# Thickness dispersion of the lowest symmetric Lamb mode

An isotropic plate with free faces, full thickness $h$, Young's modulus $E$, Poisson's ratio $\nu$ and density $\rho$ has a lowest symmetric Lamb mode whose angular frequency at wavenumber $k$ is

$$\omega=k\sqrt{\frac{E}{\rho(1-\nu^2)}}\left[1-\frac{\nu^2k^2h^2}{24(1-\nu)^2}+O(k^4h^4)\right].\tag{1}$$

## 1. What is assumed

1. The plate is homogeneous, isotropic and linearly elastic, with $E>0$ and $-1<\nu<1/2$. It has no loss, prestress or piezoelectric coupling.
2. It occupies $-d\le z\le d$, where $d=h/2$ is the half thickness. Both faces are free of traction, so they carry no electrode and no fluid load.
3. The motion is plane strain: the displacement has components $u_x$ and $u_z$, and nothing depends on $y$.
4. The resonator extends from $x=0$ to $x=L$ and has sliding ends, at which $u_x$ and the shear stress $\sigma_{xz}$ vanish.
5. The expansion is taken for $kh\to0$ at fixed $\nu$.

The Lamé constants and the longitudinal modulus are

$$\lambda=\frac{E\nu}{(1+\nu)(1-2\nu)},\qquad \mu=\frac{E}{2(1+\nu)},\qquad M=\lambda+2\mu .$$

The bulk wave speeds are $c_L=\sqrt{M/\rho}$ and $c_T=\sqrt{\mu/\rho}$. Poisson's ratio enters the algebra through

$$\eta=\frac{\lambda}{M}=\frac{\nu}{1-\nu},\qquad -\tfrac12<\eta<1 .$$

Substitution gives two further combinations,

$$g=\frac{c_T^2}{c_L^2}=\frac{1-\eta}{2},\qquad E'=M(1-\eta^2)=2\mu(1+\eta)=\frac{E}{1-\nu^2}.\tag{2}$$

We call $E'$ the plate modulus and $c_p=\sqrt{E'/\rho}$ the plate speed.

## 2. How the resonator selects a wavenumber

Take a standing wave,

$$u_x=U(z)\sin kx\,\cos\omega t,\qquad u_z=W(z)\cos kx\,\cos\omega t .$$

By Hooke's law the normal stresses $\sigma_{xx}$ and $\sigma_{zz}$ vary as $\cos kx$, and the shear stress $\sigma_{xz}$ varies as $\sin kx$. With a prime on $U$, $W$ or a stress denoting $d/dz$, their amplitudes are

$$S_{xx}=MkU+\lambda W',\qquad S_{zz}=\lambda kU+MW',\qquad S_{xz}=\mu(U'-kW).\tag{3}$$

Both $u_x$ and $\sigma_{xz}$ contain $\sin kx$. Premise 4 is therefore met at every depth when $k=n\pi/L$ with $n=1,2,\dots$ The ends fix $k$, and the problem across the thickness fixes $\omega$.

Newton's law for a volume element reads

$$-\rho\omega^2U=-kS_{xx}+S_{xz}',\qquad -\rho\omega^2W=kS_{xz}+S_{zz}',\tag{4}$$

and premise 2 requires

$$S_{zz}(\pm d)=0,\qquad S_{xz}(\pm d)=0 .\tag{5}$$

## 3. What "symmetric" refers to

Reflection in the midplane replaces $U(z)$ by $U(-z)$ and $W(z)$ by $-W(-z)$. It leaves (4) and (5) unchanged, so the modes can be sorted into those that keep their sign under it and those that reverse it. A symmetric mode keeps its sign: $U$ is even and $W$ is odd. The midplane stays flat while the two faces move in opposite directions along $z$.

For such a mode $S_{zz}$ is even and $S_{xz}$ is odd. The conditions at $z=-d$ then follow from those at $z=d$, which leaves two boundary conditions to impose.

## 4. Why two partial waves are enough

Inserting (3) in (4) gives

$$\mu U''-(\lambda+\mu)kW'+(\rho\omega^2-Mk^2)U=0,$$

$$MW''+(\lambda+\mu)kU'+(\rho\omega^2-\mu k^2)W=0 .$$

A solution of these two second-order equations is fixed by $U$, $U'$, $W$ and $W'$ at $z=0$. Symmetry sets $U'(0)=W(0)=0$, so the symmetric solutions form a two-dimensional space. Define

$$p^2=\frac{\omega^2}{c_L^2}-k^2,\qquad q^2=\frac{\omega^2}{c_T^2}-k^2 .$$

Direct substitution shows that, for any constants $A$ and $B$,

$$U=kA\cos pz+B\cos qz,\qquad W=pA\sin pz-kB\,\frac{\sin qz}{q}\tag{6}$$

is a solution. The part with $A$ has no curl, and the part with $B$ has no divergence.

The midplane values are $U(0)=kA+B$ and $W'(0)=p^2A-kB$. The determinant of this map from $(A,B)$ is $-(k^2+p^2)=-\omega^2/c_L^2$. For $\omega\ne0$ it does not vanish, so (6) contains every symmetric solution.

Each function in (6) is even in $p$ and in $q$. No choice of sign for the square roots is needed, and $U$ and $W$ stay real when $p$ or $q$ is imaginary.

## 5. From the free faces to the frequency equation

Put (6) into (3). The coefficient of $A\cos pz$ in $S_{zz}$ is

$$\lambda k^2+Mp^2=M(k^2+p^2)-2\mu k^2=\rho\omega^2-2\mu k^2=\mu(q^2-k^2).$$

This identity is how the shear wavenumber $q$ comes to multiply the longitudinal partial wave. The two stresses are

$$S_{zz}=\mu\left[(q^2-k^2)A\cos pz-2kB\cos qz\right],$$

$$S_{xz}=-\mu\left[2kpA\sin pz+(q^2-k^2)B\,\frac{\sin qz}{q}\right].\tag{7}$$

Both vanish at $z=d$ for a nonzero pair $(A,B)$ when the determinant of their coefficients is zero:

$$(q^2-k^2)^2\cos pd\;\frac{\sin qd}{q}+4k^2p\sin pd\,\cos qd=0 .\tag{8}$$

This is the symmetric Rayleigh–Lamb equation. Its trigonometric arguments contain the half thickness $d$, whereas (1) is written with the full thickness $h$.

## 6. Which branch is the lowest

At $k=0$ the equations for $U$ and $W$ decouple, and (5) becomes $U'(d)=W'(d)=0$. The even solutions for $U$ are $\cos(2m\pi z/h)$, with $\omega=2m\pi c_T/h$. The odd solutions for $W$ are $\sin[(2m+1)\pi z/h]$, with $\omega=(2m+1)\pi c_L/h$. In both families $m=0,1,2,\dots$

This list contains a single zero frequency, that of the uniform translation $U=\text{constant}$. Equations (4) and (5) form a self-adjoint eigenvalue problem on a finite interval, whose discrete eigenvalues depend continuously on $k$. One symmetric branch therefore starts from $\omega=0$, and the others start from finite thickness resonances. A symmetric solution with $\omega\to0$ as $k\to0$ is thus the lowest one at small $kh$.

## 7. A form that can be expanded

On that branch $p$ and $q$ go to zero together with $k$, so we scale them by $k$. Introduce

$$s=\frac{\omega^2}{c_T^2k^2},\qquad \varepsilon=k^2d^2=\frac{k^2h^2}{4},$$

so that $q^2=k^2(s-1)$, $p^2=k^2(gs-1)$ and $q^2-k^2=k^2(s-2)$. Define also

$$T(\xi)=\frac{\tan\sqrt\xi}{\sqrt\xi}=1+\frac{\xi}{3}+\frac{2\xi^2}{15}+\dots$$

This function is analytic for $|\xi|<\pi^2/4$. For negative $\xi$ it equals $\tanh\sqrt{-\xi}/\sqrt{-\xi}$.

For bounded $s$ and small $\varepsilon$ neither cosine in (8) vanishes. Division by $k^4d\cos pd\cos qd$ gives

$$F(s,\varepsilon)=(s-2)^2\,T\big(\varepsilon(s-1)\big)+4(gs-1)\,T\big(\varepsilon(gs-1)\big)=0 .\tag{9}$$

Inserting the series of $T$ gives $F=F_0+\varepsilon F_1+\varepsilon^2F_2+\dots$, with

$$F_0=(s-2)^2+4(gs-1)=s\,[\,s-2(1+\eta)\,],$$

$$F_1=\tfrac13\left[(s-2)^2(s-1)+4(gs-1)^2\right],$$

$$F_2=\tfrac{2}{15}\left[(s-2)^2(s-1)^2+4(gs-1)^3\right].\tag{10}$$

The factorisation of $F_0$ uses $4(1-g)=2(1+\eta)$, which follows from (2).

## 8. Two roots at lowest order, one of them a mode

The root $s=0$ of $F_0$ persists at every thickness, because $F(0,\varepsilon)=4T(-\varepsilon)-4T(-\varepsilon)=0$. It belongs to $\omega=0$, where the two partial waves in (6) cease to be independent. There $p^2=q^2=-k^2$, the face conditions give $B=-kA$, and (6) yields $U=W=0$. This root describes no motion and is discarded.

The other root is

$$s_0=2(1+\eta)=\frac{2}{1-\nu}.$$

By (2) it gives $\omega^2=2(1+\eta)\mu k^2/\rho=c_p^2k^2$, which is the prefactor of (1). Its frequency tends to zero with $k$, so by comment 6 it belongs to the lowest branch. At this root

$$s_0-2=2\eta,\qquad s_0-1=1+2\eta,\qquad gs_0-1=-\eta^2 .\tag{11}$$

The second relation shows that $q$ is real. The third shows that $p$ is imaginary for $\nu\neq0$, so the longitudinal partial wave has a hyperbolic profile across the plate.

## 9. Why the first correction is quadratic, and its value

The function $F$ is analytic near $(s_0,0)$, and there $\partial F/\partial s=s_0$, which exceeds 1 under premise 1. The implicit function theorem then gives a unique root near $s_0$, with a series that converges for small enough $\varepsilon$:

$$s=s_0+s_1\varepsilon+s_2\varepsilon^2+\dots$$

Since $\varepsilon$ is proportional to $(kh)^2$, the phase velocity contains no odd power of $kh$.

Write $F_0=s(s-s_0)$ and collect the terms of order $\varepsilon$ in (9). This gives $s_0s_1+F_1(s_0)=0$. From (10) and (11),

$$F_1(s_0)=\tfrac13\left[4\eta^2(1+2\eta)+4\eta^4\right]=\tfrac43\eta^2(1+\eta)^2=\tfrac13\eta^2s_0^2 .$$

The cubic terms of both tangents are needed to form the square $(1+\eta)^2$. It follows that $s_1=-\eta^2s_0/3$, and since $s/s_0=\omega^2/(c_p^2k^2)$,

$$\omega^2=c_p^2k^2\left[1-\frac{\eta^2k^2h^2}{12}+O(k^4h^4)\right].\tag{12}$$

Taking the positive square root halves the correction:

$$\omega=c_pk\left[1-\frac{\eta^2k^2h^2}{24}+O(k^4h^4)\right].\tag{13}$$

With $\eta=\nu/(1-\nu)$ this is (1). The numerical coefficient is the product of $\tfrac13$ from the tangent series, $\tfrac14$ from $d^2=h^2/4$ and $\tfrac12$ from the square root.

## 10. The size of the next term

The terms of order $\varepsilon^2$ in (9) give

$$s_0s_2+s_1^2+s_1\left.\frac{dF_1}{ds}\right|_{s_0}+F_2(s_0)=0 .$$

The two new quantities follow from (10) and (11):

$$\left.\frac{dF_1}{ds}\right|_{s_0}=\tfrac13\left[4\eta(1+2\eta)+4\eta^2-4(1-\eta)\eta^2\right]=\tfrac13\eta s_0^2,$$

$$F_2(s_0)=\tfrac{8}{15}\eta^2\left[(1+2\eta)^2-\eta^4\right]=\tfrac{2}{15}\eta^2s_0^2\,(1+2\eta-\eta^2).$$

Dividing the order-$\varepsilon^2$ equation by $s_0^2$ gives

$$\frac{s_2}{s_0}=-\frac{\eta^4}{9}+\frac{2\eta^3(1+\eta)}{9}-\frac{2\eta^2(1+2\eta-\eta^2)}{15}=-\frac{\eta^2(6+2\eta-11\eta^2)}{45}.$$

In $\sqrt{s/s_0}$ the coefficient of $\varepsilon^2$ is $s_2/(2s_0)-s_1^2/(8s_0^2)$. Hence

$$\frac{\omega}{c_pk}=1-\delta\,(1+r)+O(k^6h^6),$$

$$\delta=\frac{\eta^2k^2h^2}{24},\qquad r=\frac{24+8\eta-39\eta^2}{240}\,k^2h^2 .\tag{14}$$

Here $\delta$ is the leading fractional lowering of the frequency, and $r$ is the ratio of the quartic term to the quadratic one. The numerator $24+8\eta-39\eta^2$ has its maximum at $\eta=4/39$ and lies between $-7$ and $25$ over the allowed range of $\eta$. Therefore $|r|<(kh)^2/9$ for every admissible material. The quartic term carries the same factor $\eta^2$ as the quadratic term, so a small Poisson's ratio reduces both and does not let the quartic term take over.

## 11. What the cross-section does

The condition $S_{zz}(d)=0$ in (7) gives

$$\frac{B}{kA}=\frac{(s-2)\cos pd}{2\cos qd}=\eta+O(k^2h^2).$$

Expand (6) in $z$ and divide by $U(0)=kA+B$. To leading order the coefficient of $z^2$ in $U$ is $-(p^2+\eta q^2)/[2(1+\eta)]$, and the coefficient of $z$ in $W$ is $(p^2-\eta k^2)/[k(1+\eta)]$. By (11), to the same order, $p^2+\eta q^2=\eta(1+\eta)k^2$ and $p^2-\eta k^2=-\eta(1+\eta)k^2$. The mode shape is therefore

$$U=1-\tfrac12\eta k^2z^2+O(k^4h^4),\qquad W=-\eta kz+O(k^3h^3).\tag{15}$$

The leading term of $W$ is the Poisson contraction. It makes $W'=-\eta kU$, so that $S_{zz}$ vanishes through the thickness at leading order. Then $S_{xx}=(M-\eta\lambda)kU=E'kU$, which explains why the plate modulus sets the speed.

The quadratic term of $U$ warps the cross-section. Its slope $-\eta k^2z$ equals the leading term of $kW$, so it cancels the shear strain that a contraction varying along $x$ would otherwise produce.

## 12. Why the frequency falls

Multiply the first of equations (4) by $U$ and the second by $W$, add them, and integrate across the plate. The boundary terms from integration by parts vanish by (5). Completing the square in $W'$ gives the Rayleigh quotient

$$\rho\omega^2=\frac{\displaystyle\int_{-d}^{d}\left[E'k^2U^2+M(W'+\eta kU)^2+\mu(U'-kW)^2\right]dz}{\displaystyle\int_{-d}^{d}\left(U^2+W^2\right)dz}.\tag{16}$$

For the mode (15), $W'+\eta kU$ is of order $k(kh)^2$ and $U'-kW$ is of order $k(kh)^3$. Their squares change the numerator at relative order $(kh)^4$ or higher. Through second order, then,

$$\omega^2=c_p^2k^2\left[1+\frac{\int W^2dz}{\int U^2dz}\right]^{-1}.$$

The mean of $z^2$ across the plate is $h^2/12$, so the ratio of the integrals is $\eta^2k^2h^2/12$ at leading order. This reproduces (12). The leading dispersion is the inertia of the thickness motion: that motion adds kinetic energy, with no added stiffness at this order.

The warping is needed for this conclusion. If cross-sections are held plane, with $U=1$ and $W=-\eta kz$, the shear term in (16) becomes $\mu\eta^2k^4z^2$, and the quotient gives

$$\omega^2=c_p^2k^2\,\frac{1+(\mu/E')\,\eta^2k^2h^2/12}{1+\eta^2k^2h^2/12}.$$

Since $\mu/E'=(1-\nu)/2$, this trial field yields the correction in (12) multiplied by $(1+\nu)/2$. It also has $S_{xz}=\mu\eta k^2z$, which violates (5) when $\nu\ne0$. The warping removes both defects.

## 13. Consequences for the resonator

Each relation below follows from (13) and holds through second order in $kh$ under premises 1 to 5.

**Group velocity.** Differentiating the term in $k^3$ triples the correction, so $d\omega/dk=c_p(1-3\delta)$.

**Thickness sensitivity.** At fixed $L$ the thickness enters through $\delta\propto h^2$, so $\partial\ln\omega/\partial\ln h=-2\delta$.

**Overtones.** With $k=n\pi/L$, and $n\pi h/L$ small,

$$\frac{\omega_n}{n\,\omega_1}=1-(n^2-1)\,\frac{\eta^2}{24}\left(\frac{\pi h}{L}\right)^2 .$$

For $\nu\neq0$ the overtones lie below the integer multiples of the fundamental.

**Length for a prescribed frequency.** Inverting (13) gives $k=(\omega/c_p)(1+\delta)$, where $\delta$ may be evaluated at $k=\omega/c_p$. The length that puts mode $n$ at the frequency $f=\omega/2\pi$ is $L=nc_p(1-\delta)/(2f)$.

**Vanishing Poisson's ratio.** For $\nu=0$ we have $\lambda=0$ and $M=E$. The field $U=1$, $W=0$ then satisfies (4) and (5) with $\omega=k\sqrt{E/\rho}$ at any thickness, in agreement with the factor $\eta^2$ in (14).

## 14. A nanocrystalline diamond plate at 300 MHz

Model the plate as an untextured aggregate of perfectly bonded cubic grains. The grains are taken to be much smaller than the thickness, and their boundaries are given no volume or compliance of their own. The compiled single-crystal constants of diamond at 300 K (Ioffe Institute) are $C_{11}$ = 1079 GPa, $C_{12}$ = 124 GPa and $C_{44}$ = 578 GPa. The density is an assumed 3500 kg/m³. The results below are those of this model.

For such an aggregate the bulk modulus is $\kappa=(C_{11}+2C_{12})/3$, and the shear modulus lies between the Reuss and Voigt bounds,

$$\mu_R=\frac{5(C_{11}-C_{12})C_{44}}{4C_{44}+3(C_{11}-C_{12})},\qquad \mu_V=\frac{C_{11}-C_{12}+3C_{44}}{5}.$$

These formulas give $\kappa$ = 442.3 GPa, $\mu_R$ = 533.1 GPa and $\mu_V$ = 537.8 GPa. We take $\mu$ to be the arithmetic mean of the two bounds and use the isotropic relations

$$E=\frac{9\kappa\mu}{3\kappa+\mu},\qquad \nu=\frac{3\kappa-2\mu}{2(3\kappa+\mu)}.$$

The result is $E$ = 1145 GPa and $\nu$ = 0.0687, so that $\eta$ = 0.0738 and $c_p$ = 18.13 km/s.

Let the thickness be $h$ = 3 µm. Choose the length so that the fundamental, $n=1$, would lie at $f_0$ = 300 MHz without dispersion. Then $L=c_p/(2f_0)$ = 30.21 µm and $kh=\pi h/L$ = 0.312. The table gives the lowering of the frequency from the two truncated series and from a numerical solution of the full equation (9).

| Calculation | $f_0-f$ in kHz | $(f_0-f)/f_0$ in parts per million |
|---|---|---|
| Second order, equation (1) | 6.6302 | 22.101 |
| Fourth order, equation (14) | 6.6957 | 22.319 |
| Root of equation (9) | 6.6964 | 22.321 |

The ratio of the quartic to the quadratic term is $r$ = 0.00989, and equation (1) accounts for 99.0 % of the full shift. By (15), the amplitude of the faces along $z$ is about 1.2 % of the in-plane amplitude. The thickness sensitivity $\partial\ln\omega/\partial\ln h$ is −4.42 × 10⁻⁵, and shortening the plate by 0.67 nm returns the fundamental to $f_0$.

The comparison of the two truncated series with the root of (9) extends to thicker plates in the figure, which shows the fractional lowering of the frequency against $kh$ at fixed $\nu$ = 0.0687. At the $kh$ = 0.312 of this plate the three curves nearly coincide. As $kh$ grows, both series underestimate the lowering, and the fourth-order form (14) follows the full root further than (1) does.

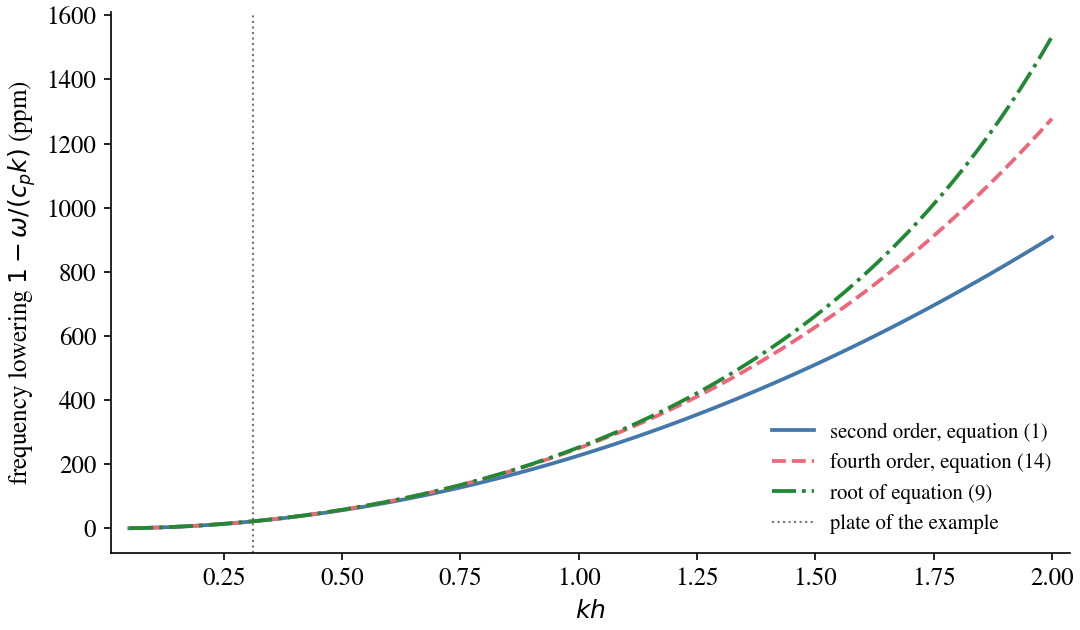

At the same $L$ and $h$, replacing the mean shear modulus by the Voigt or the Reuss bound gives a leading shift $\delta$ of 21.2 or 23.0 parts per million, respectively. The dispersion-free frequencies $c_p/(2L)$ for the two bounds differ by 0.88 MHz, more than a hundred times the dispersive shift. The bounds thus leave the absolute frequency of the model uncertain by much more than the thickness correction, while they fix the correction itself to within a tenth of its value of 6.6 kHz.